# What doping do these barrier heights imply for a germanium sub-fin with merged depletion regions?

## Question

A p-type germanium sub-fin has a length $L$ of 30 nm, with standard uncertainty $\sigma_L$ = 1 nm, between its n⁺ source and drain. I have the height $\Phi$ of the electron barrier, counted from the source Fermi level, at six drain biases $V$. The values are made for the exercise and rounded to whole meV. Each has an independent standard uncertainty of 2 meV, rounding included.

| $V$ (V) | 0.1 | 0.2 | 0.3 | 0.4 | 0.5 | 0.6 |
|---|---|---|---|---|---|---|
| $\Phi$ (meV) | 215 | 168 | 131 | 97 | 62 | 36 |

I tried the barrier formula for merged depletion regions,

$$E_b=\frac{q^2NL^2}{8\varepsilon}\left(1-\frac{2\varepsilon V}{qNL^2}\right)^2,$$

with $\varepsilon/\varepsilon_0$ = 16.2 (compiled static value, Ioffe Institute). Setting $E_b=\Phi$ and solving for the acceptor density $N$ gives 2.09 × 10¹⁸ cm⁻³ at the lowest bias and 1.94 × 10¹⁸ cm⁻³ at the highest. Which is the doping, and how well do the data fix it? Could I fit $L$ as well?

## Answer

Neither value is the model's best estimate. Your formula counts the barrier from the conduction-band edge at the source boundary, while your data count it from the Fermi level. The offset between the two is a second unknown, and both unknowns follow from one straight-line fit.

### The model

Let $q>0$ be the elementary charge, with the source boundary at $x=0$ and the drain boundary at $x=L$. The premises are:

- The region is one-dimensional, with uniform $N$ and $\varepsilon$ and no coupling to the gate.
- It is fully depleted: the charge density is $-qN$, with no mobile charge.
- The contacts fix the potential at $\psi(0)=0$ and $\psi(L)=V\ge0$.
- The offset $\Delta=E_F-E_c(0)$ between source Fermi level and conduction-band edge is independent of bias.

All inferred values belong to this model. Poisson's equation $\psi''=qN/\varepsilon$ gives the electron energy $U=-q\psi=E_c(x)-E_c(0)$ as

$$U(x)=q\left[(V_0-V)\frac{x}{L}-V_0\frac{x^2}{L^2}\right],\qquad V_0=\frac{qNL^2}{2\varepsilon}.$$

For $V<V_0$ the maximum lies inside the region, with position and height

$$x_m=\frac L2\left(1-\frac V{V_0}\right),\qquad E_b=\frac{qV_0}{4}\left(1-\frac V{V_0}\right)^2.$$

This is your formula. For $V\ge V_0$ the energy falls all the way from the source boundary, so $E_b=0$.

Your data are $\Phi=E_b-\Delta$. With $\phi=\Phi/q$ and $\delta=\Delta/q$, expanding the square gives, for $V<V_0$,

$$\phi(V)=\frac{V_0}{4}-\delta-\frac V2+\frac{V^2}{4V_0}.$$

Here $N$ and $L$ enter through the single combination $V_0$. Two regions with equal $NL^2$ and equal $\Delta$ have the same curve, so **you cannot fit both $N$ and $L$** to barrier heights. The linear term contains no parameter, and the constant term mixes $V_0$ with $\delta$. The doping must therefore come from the curvature.

### The inversion

Define $u=V^2$ and $y=\phi+V/2$. Then

$$y=a+bu,\qquad a=\frac{V_0}{4}-\delta,\qquad b=\frac1{4V_0}.$$

Take the biases and $\varepsilon$ as free of error. Each $y_i$ then has the uncertainty of $\phi_i$, namely $\sigma$ = 2 mV. With bars for means over the $n=6$ points, minimising $\chi^2=\sum_i(y_i-a-bu_i)^2/\sigma^2$ gives

$$b=\frac1S\sum_i(u_i-\bar u)\,y_i,\qquad a=\bar y-b\bar u,\qquad S=\sum_i(u_i-\bar u)^2.$$

| $u$ (V²) | $y$ (mV) | residual $y-a-bu$ (mV) |
|---|---|---|
| 0.01 | 265 | 0.9 |
| 0.04 | 268 | -2.3 |
| 0.09 | 281 | 0.5 |
| 0.16 | 297 | 2.1 |
| 0.25 | 312 | -1.3 |
| 0.36 | 336 | 0.1 |

The sums are $\bar u$ = 0.1517 V², $\bar y$ = 293.2 mV and $S$ = 0.08948 V⁴. They give $b$ = 0.2052 V⁻¹ and $a$ = 262.1 mV, with $\chi^2$ = 3.1 for four degrees of freedom. The physical parameters are

$$V_0=\frac1{4b},\qquad \delta=\frac1{16b}-\bar y+b\bar u,\qquad N=\frac{2\varepsilon V_0}{qL^2}.$$

Thus $V_0$ = 1.22 V, $\Delta$ = 43 meV and $N$ = 2.42 × 10¹⁸ cm⁻³. All six biases lie below $V_0$, as the fitted expression requires.

### How the errors carry through

Both $\bar y$ and $b$ are linear in the independent $y_i$, so

$$\operatorname{var}\bar y=\frac{\sigma^2}{n},\qquad \operatorname{var}b=\frac{\sigma^2}{S},\qquad \operatorname{cov}(\bar y,b)=\frac{\sigma^2}{nS}\sum_i(u_i-\bar u)=0.$$

To first order in the errors, using $1/(16b^2)=V_0^2$,

$$dV_0=-4V_0^2\,db,\qquad d\delta=-d\bar y-(V_0^2-\bar u)\,db.$$

The standard uncertainties and the correlation coefficient of $V_0$ and $\delta$ follow:

$$\sigma_{V_0}=\frac{4V_0^2\sigma}{\sqrt S},\qquad \sigma_\delta=\sigma\sqrt{\frac1n+\frac{(V_0^2-\bar u)^2}{S}},\qquad \rho=\frac{V_0^2-\bar u}{\sqrt{S/n+(V_0^2-\bar u)^2}}.$$

The values are $\sigma_{V_0}$ = 40 mV, $\sigma_\delta$ = 9.0 mV and $\rho$ = 0.996. The correlation is positive because a larger $V_0$ raises the barrier and a larger offset lowers it again. A shift common to all six data leaves $b$ unchanged, so it moves $\Delta$ by the opposite amount and does not affect $N$.

For the doping, $dN/N=dV_0/V_0-2\,dL/L$. With the length error independent of the barrier errors,

$$\left(\frac{\sigma_N}{N}\right)^2=\left(\frac{4V_0\sigma}{\sqrt S}\right)^2+\left(\frac{2\sigma_L}{L}\right)^2.$$

The barrier data contribute 3.3% and the length 6.7%, for a total of 7.4%. The length is the larger source of error.

Suppose $\Delta$ were known independently to equal the fitted value. The sensitivity of each point to the one remaining parameter is

$$g_i=\frac{\partial\phi_i}{\partial V_0}=\frac14\left(1-\frac{V_i^2}{V_0^2}\right),$$

and least squares gives $\sigma_{V_0}=\sigma/\sqrt{\sum_i g_i^2}$ = 3.6 mV. The uncertainty of $N$ would still be 6.7%, because the length term is unchanged.

### Why your point-by-point values drift

Setting $\delta=0$ and taking the root with $V_0>V$ gives the apparent value

$$V_0^{\rm app}=V+2\phi+2\sqrt{\phi(\phi+V)},$$

which reproduces your two densities. To first order in $\delta$, omitting the offset shifts the result at point $i$ by $-\delta/g_i$. Since $g_i$ is positive and falls with bias, a positive offset makes the apparent doping too low, and more so at higher bias. A least-squares fit of all six points with $\delta$ held at zero gives 2.04 × 10¹⁸ cm⁻³, with $\chi^2$ = 36 for five degrees of freedom.

The fits with and without the offset are compared with your six points in the plot of $y=\phi+V/2$ against $u=V^2$. The line with $V_0$ = 1.22 V and $\Delta$ = 43 meV follows the data to about their uncertainty of 2 mV. With $\delta=0$, the single value $V_0$ = 1.03 V must set both the intercept $V_0/4$ and the slope $1/(4V_0)$, and the line comes out too steep: it passes below the first four points and above the last two.

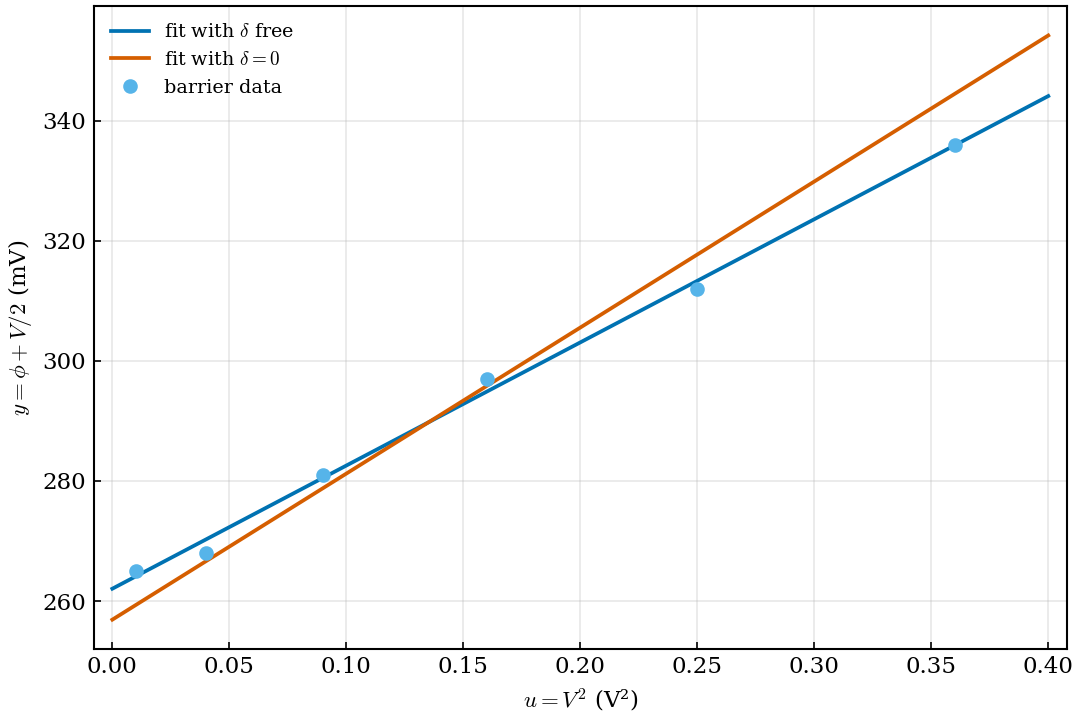

### Have the depletion regions merged?

Suppose a neutral p-type core survived at the source potential, with its Fermi level a distance $\zeta$ above the valence-band edge. With a uniform gap $E_g$, the band bending from the source boundary to the core would be $qV_{bi}=E_g-\zeta+\Delta$. The two depletion widths would be

$$W_s=\sqrt{\frac{2\varepsilon V_{bi}}{qN}},\qquad W_d=\sqrt{\frac{2\varepsilon(V_{bi}+V)}{qN}}.$$

Their sum reaches $L$ at every $V\ge0$ if $V_{bi}\ge V_0/4$, that is, if $\zeta\le E_g-qa$. With the compiled germanium gap of 0.66 eV (Wing 2021), this bound is 0.40 eV, which exceeds half the gap. A core with its Fermi level in the lower half of the gap therefore has no room to exist, consistent with the premise of full depletion.

### Result

Within the model, the acceptor density is **2.42 × 10¹⁸ cm⁻³** with a standard uncertainty of 1.8 × 10¹⁷ cm⁻³. The source Fermi level lies **43 ± 9 meV** above the conduction-band edge at the boundary. The barrier $E_b$ seen from that edge extrapolates to zero at a drain bias of **1.22 ± 0.04 V**.